# How the energy cost of an ion pair responds to change

A high-pressure etcher runs on argon as process gas at an electron temperature of 2 V. How does the energy that electrons lose in collisions, counted per ion pair created, respond when one condition is changed? At each stop, commit to a sign and a rough size before reading on.

## The model

Temperatures and energies are given in volts: $T$ stands for $k_BT_e/e$, and an energy $\mathcal E$ in volts equals $e\mathcal E$ in joules. The electron density is $n$, the gas density $N$, the electron mass $m$ and the atomic mass $M$.

The premises are these:

- The electrons are Maxwellian, and the atoms are at rest.
- Ionization starts from the ground state. One excited level represents all excitation, and its energy does not return to the electrons.
- Elastic scattering is isotropic in the centre-of-mass frame, with a rate coefficient $K_{el}$ that does not depend on electron speed.
- The inelastic rate coefficients have Arrhenius form with constant prefactors:

$$K_{iz}=K_{iz0}\,e^{-\mathcal E_{iz}/T},\qquad K_{ex}=K_{ex0}\,e^{-\mathcal E_{ex}/T},\qquad \mathcal E_{iz}>\mathcal E_{ex}.$$

The gas is represented by a model atom of mass 40 amu. Its other parameters are assumed: $\mathcal E_{iz}=$ 16 V, $\mathcal E_{ex}=$ 12 V, $K_{iz0}=$ 5 × 10⁻¹⁴ m³/s, $K_{ex0}=$ 4 × 10⁻¹⁴ m³/s and $K_{el}=$ 10⁻¹³ m³/s. All numerical results below belong to this model.

## Building the cost

**Stop and predict.** An ionizing electron shares its remaining kinetic energy with the electron it releases. How much energy leaves the electron population?

The shared kinetic energy stays among the electrons, so the loss is $\mathcal E_{iz}$. Each excitation removes $\mathcal E_{ex}$.

For an elastic collision, let the electron arrive with speed $v$ and scatter through the centre-of-mass angle $\theta$. The centre of mass moves at $u=mv/(m+M)$, and the atom recoils with squared speed $2u^2(1-\cos\theta)$. Its kinetic energy, divided by $mv^2/2$, is the fraction lost by the electron:

$$\frac{2mM}{(m+M)^2}(1-\cos\theta).$$

The isotropic average of $1-\cos\theta$ is 1. To first order in $m/M$, the mean fraction is therefore $2m/M$. Since $K_{el}$ does not depend on speed, all electrons collide elastically at the same rate, and the mean energy of the colliding electrons is the Maxwellian mean $3T/2$. The mean elastic loss is $3(m/M)T$.

The power lost per volume is thus

$$p_c=e\,nN\left[K_{iz}\mathcal E_{iz}+K_{ex}\mathcal E_{ex}+K_{el}\frac{3m}{M}T\right],$$

while ion pairs are created at the rate $nNK_{iz}$ per volume. Dividing $p_c$ by $e$ times this rate gives the collisional energy loss per ion pair:

$$\mathcal E_c=\mathcal E_{iz}+\mathcal E_{ex}\frac{K_{ex}}{K_{iz}}+\frac{3m}{M}T\frac{K_{el}}{K_{iz}}.$$

With several excited levels, the middle term becomes a sum over levels. For the one-level model, write $\mathcal E_c=\mathcal E_{iz}+X+L$, where

$$X=\mathcal E_{ex}\frac{K_{ex0}}{K_{iz0}}\,e^{(\mathcal E_{iz}-\mathcal E_{ex})/T},\qquad
L=\frac{3m}{M}\,T\,\frac{K_{el}}{K_{iz0}}\,e^{\mathcal E_{iz}/T}.$$

At 2 V there are 5.91 excitations per ionization. They cost $X=$ 70.9 V, and elastic collisions add $L=$ 0.491 V. The total is $\mathcal E_c=$ 87.4 V, of which excitation is the largest part.

## A slope for quick predictions

**Stop and predict.** Which of the three terms responds most strongly, in relative terms, to a small change in temperature?

The ionization term is constant. Differentiating the other two gives

$$\frac{d\ln X}{d\ln T}=-\frac{\mathcal E_{iz}-\mathcal E_{ex}}{T},\qquad
\frac{d\ln L}{d\ln T}=1-\frac{\mathcal E_{iz}}{T}.$$

At 2 V these slopes are −2 and −7. The elastic term has the steeper relative response, but excitation carries far more of the total. Weighting each slope by its term gives

$$S\equiv\frac{d\ln\mathcal E_c}{d\ln T}
=-\frac{X(\mathcal E_{iz}-\mathcal E_{ex})/T+L(\mathcal E_{iz}/T-1)}{\mathcal E_c}.$$

Here $S=$ −1.66. A small relative drop in temperature raises the cost by 1.66 times that relative amount.

## Change 1: the electron temperature falls

The temperature is lowered from 2 V to 1.6 V, with the atomic parameters held.

**Stop and predict.** Does a pair become cheaper because the electrons are cooler?

**Reasoning.** Cooling removes electrons from the high-energy tail. Ionization has the higher threshold, so it is suppressed more than excitation. More excitations then accompany each ionization, and the cost rises. The slope predicts a rise of 33.2 percent.

The actual rise must be larger than this. For $T>0$, the second derivatives are

$$\frac{d^2X}{dT^2}=X\left[\frac{(\mathcal E_{iz}-\mathcal E_{ex})^2}{T^4}+\frac{2(\mathcal E_{iz}-\mathcal E_{ex})}{T^3}\right],\qquad
\frac{d^2L}{dT^2}=L\,\frac{\mathcal E_{iz}^2}{T^4}.$$

Both are positive, so the curve $\mathcal E_c(T)$ lies above its tangent.

**Calculation.** The excitation term is multiplied by

$$\exp\left[(\mathcal E_{iz}-\mathcal E_{ex})\left(\frac1{T'}-\frac1T\right)\right],$$

where $T'$ is the new temperature. This factor is 1.65. The elastic term is multiplied by 5.91. The new total is 136 V, a rise of 55.4 percent.

## Change 2: the electron temperature rises by the same step

Starting again at 2 V, the temperature is raised to 2.4 V.

**Stop and predict.** The sign reverses. Is the saving as large as the extra cost in Change 1?

**Reasoning.** It is smaller. For a convex curve, an equal step down in $T$ changes the value by more than the step up when the curve is falling. Here $\mathcal E_c$ falls with temperature as long as $T<\mathcal E_{iz}$, because both slopes found above are then negative.

**Calculation.** The total becomes 67.0 V. The saving is 20.4 V, compared with an added cost of 48.4 V in Change 1.

## Change 3: the excited level lies lower

The temperature returns to 2 V. The excitation energy is lowered from 12 V to 11 V, with all prefactors and the ionization energy held.

**Stop and predict.** Each excitation now costs less. Does the ion pair cost less too?

**Reasoning.** Two effects compete. The price of one excitation falls in proportion to $\mathcal E_{ex}$, but its frequency rises as $e^{-\mathcal E_{ex}/T}$. Their product obeys

$$\frac{d}{d\mathcal E_{ex}}\left(\mathcal E_{ex}e^{-\mathcal E_{ex}/T}\right)
=\left(1-\frac{\mathcal E_{ex}}T\right)e^{-\mathcal E_{ex}/T}.$$

Throughout this change $\mathcal E_{ex}>T$, so the derivative is negative. Lowering the level raises the cost: the gain in frequency outweighs the lower price.

**Calculation.** The price factor is 0.917, and the frequency factor is 1.65. Together they multiply $X$ by 1.51. The total becomes 124 V, a rise of 41.5 percent.

## Change 4: the atom is lighter

The atomic mass is halved to 20 amu, with the temperature and all rate coefficients held.

**Stop and predict.** Which term changes, and does the total double?

**Reasoning.** The mass enters through the elastic term alone. A lighter atom takes up twice the energy per elastic collision, so $L$ doubles. The total rises by the original value of $L$.

**Calculation.** The total becomes 87.9 V. The rise is 0.561 percent, less than one percent. A factor of two in a small term leaves the sum almost where it was.

## What sets the temperature?

To predict the effect of pressure, the model needs a particle balance. Take two parallel plates with gap $\ell$, uniform $N$ and $T$, and singly charged ions. Electron inertia and electron drag are omitted, so electron pressure balances the electric force:

$$E=-\frac{T}{n}\frac{dn}{dx}.$$

For cold ions with mobility $\mu_i$, diffusion by their own temperature is omitted. Their flux is

$$\Gamma=\mu_i nE=-\mu_iT\frac{dn}{dx}.$$

The high-pressure premise is that ions move by this collisional drift and that $\mu_i=\kappa/N$, with constant $\kappa$. In steady state, $d\Gamma/dx=NK_{iz}n$. Setting the density to zero at the plates gives the positive solution $n\propto\cos(\pi x/\ell)$, with $x=0$ at midgap. Substitution yields

$$NK_{iz}=\frac{\kappa T}{N}\frac{\pi^2}{\ell^2}
\quad\Longrightarrow\quad
N^2\ell^2K_{iz}(T)=\pi^2\kappa T.$$

The constant $\kappa$ is taken to have the value that gives 2 V in the starting state. Its numerical value cancels from the comparisons below.

## Change 5: the electron density doubles

More absorbed power doubles $n$, while $N$, $\ell$ and the atomic parameters stay fixed.

**Stop and predict.** There are twice as many electrons to lose energy. What happens to the cost per pair?

**Reasoning.** The density $n$ multiplies both the power loss and the pair creation rate, so it cancels from their ratio. It also cancels from the particle balance, so $T$ stays fixed.

**Calculation.** The ratio of new cost to old cost is $2/2=1$. The value remains 87.4 V. The collisional power doubles, but so does the number of pairs created per second.

## Change 6: the pressure doubles

The pressure is doubled at fixed gas temperature, which multiplies $N$ by 2. The gap stays fixed.

**Stop and predict.** At fixed $T$, $N$ would cancel from $\mathcal E_c$. Does it follow that pressure has no effect?

**Reasoning.** No, because pressure moves $T$. A denser gas ionizes more often per electron and also slows the escape of ions. The steady state needs a smaller $K_{iz}$, so the temperature falls. Differentiating the logarithm of the balance gives

$$\frac{d\ln T}{d\ln N}=-\frac{2}{\mathcal E_{iz}/T-1},\qquad
\frac{d\ln\mathcal E_c}{d\ln N}=-\frac{2S}{\mathcal E_{iz}/T-1}.$$

The second slope is 0.475 at the starting point. Used as a power law, it predicts that the cost is multiplied by 1.39.

The balance also gives the response of each term. Comparing the two states,

$$e^{\mathcal E_{iz}(1/T'-1/T)}=4\,\frac{T}{T'}.$$

Substitution into $X$ and $L$ gives

$$\frac{X'}{X}=\left(4\frac{T}{T'}\right)^{(\mathcal E_{iz}-\mathcal E_{ex})/\mathcal E_{iz}},\qquad
\frac{L'}{L}=4.$$

Since $T'<T$, excitation must rise by a factor larger than 1.41. In the elastic term, the temperature cancels and leaves the square of the density ratio.

**Calculation.** On the branch $T<\mathcal E_{iz}$, which contains the starting state, the balance gives $T'=$ 1.67 V. Excitation is multiplied by 1.48, and the total becomes 123 V, a rise of 40.5 percent. If the collisional power is held fixed, the pair creation rate is multiplied by 0.712.

**One more prediction.** What happens if the gap is then halved at the doubled pressure? The product $N\ell$ returns to its starting value. The temperature and $\mathcal E_c$ therefore return to theirs.

## Compare the answers

All energies in the table are in volts. Each change starts from the same initial state.

| Case | $T$ | $X$ | $L$ | $\mathcal E_c$ | Cost ratio |
|---|---:|---:|---:|---:|---:|
| Starting state | 2 | 70.9 | 0.491 | 87.4 | 1 |
| 1. Lower temperature | 1.6 | 117 | 2.90 | 136 | 1.55 |
| 2. Higher temperature | 2.4 | 50.8 | 0.155 | 67.0 | 0.766 |
| 3. Lower excited level | 2 | 107 | 0.491 | 124 | 1.41 |
| 4. Lighter atom | 2 | 70.9 | 0.981 | 87.9 | 1.01 |
| 5. Doubled electron density | 2 | 70.9 | 0.491 | 87.4 | 1 |
| 6. Doubled pressure | 1.67 | 105 | 1.96 | 123 | 1.41 |

## Does excitation stay in the lead?

**Stop and predict.** Suppose the model is followed to still lower temperature. Excitation dominates at 2 V. Does it continue to dominate?

**Reasoning.** Compare the two growing terms directly:

$$\frac{L}{X}=\frac{3m}{M}\frac{K_{el}}{K_{ex0}}\frac{T}{\mathcal E_{ex}}\,e^{\mathcal E_{ex}/T}.$$

For $T<\mathcal E_{ex}$, this ratio increases as $T$ falls, and it grows without bound as $T\to0$. Elastic loss must eventually overtake excitation. Its exponent contains the full ionization energy, whereas the excitation exponent contains the difference between the two thresholds.

**Calculation.** Setting $L=X$ gives a crossover at 1.03 V. There each term is 464 V, and the total cost is 945 V. Below the crossover, elastic collisions are the larger of the two losses in this model.

Excitation loss $X$ and elastic loss $L$ are compared in the figure as the temperature varies, alongside the constant ionization term and the total $\mathcal E_c$, with the atomic mass held at 40 amu and the threshold energies and rate parameters at their starting values. At 2 V the elastic curve lies far below the excitation curve, but it climbs more steeply on cooling and crosses it at 1.03 V.

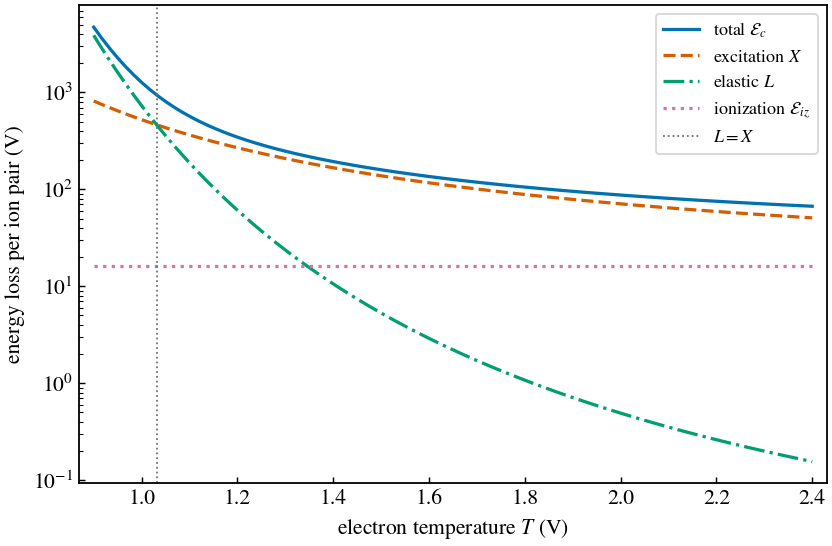

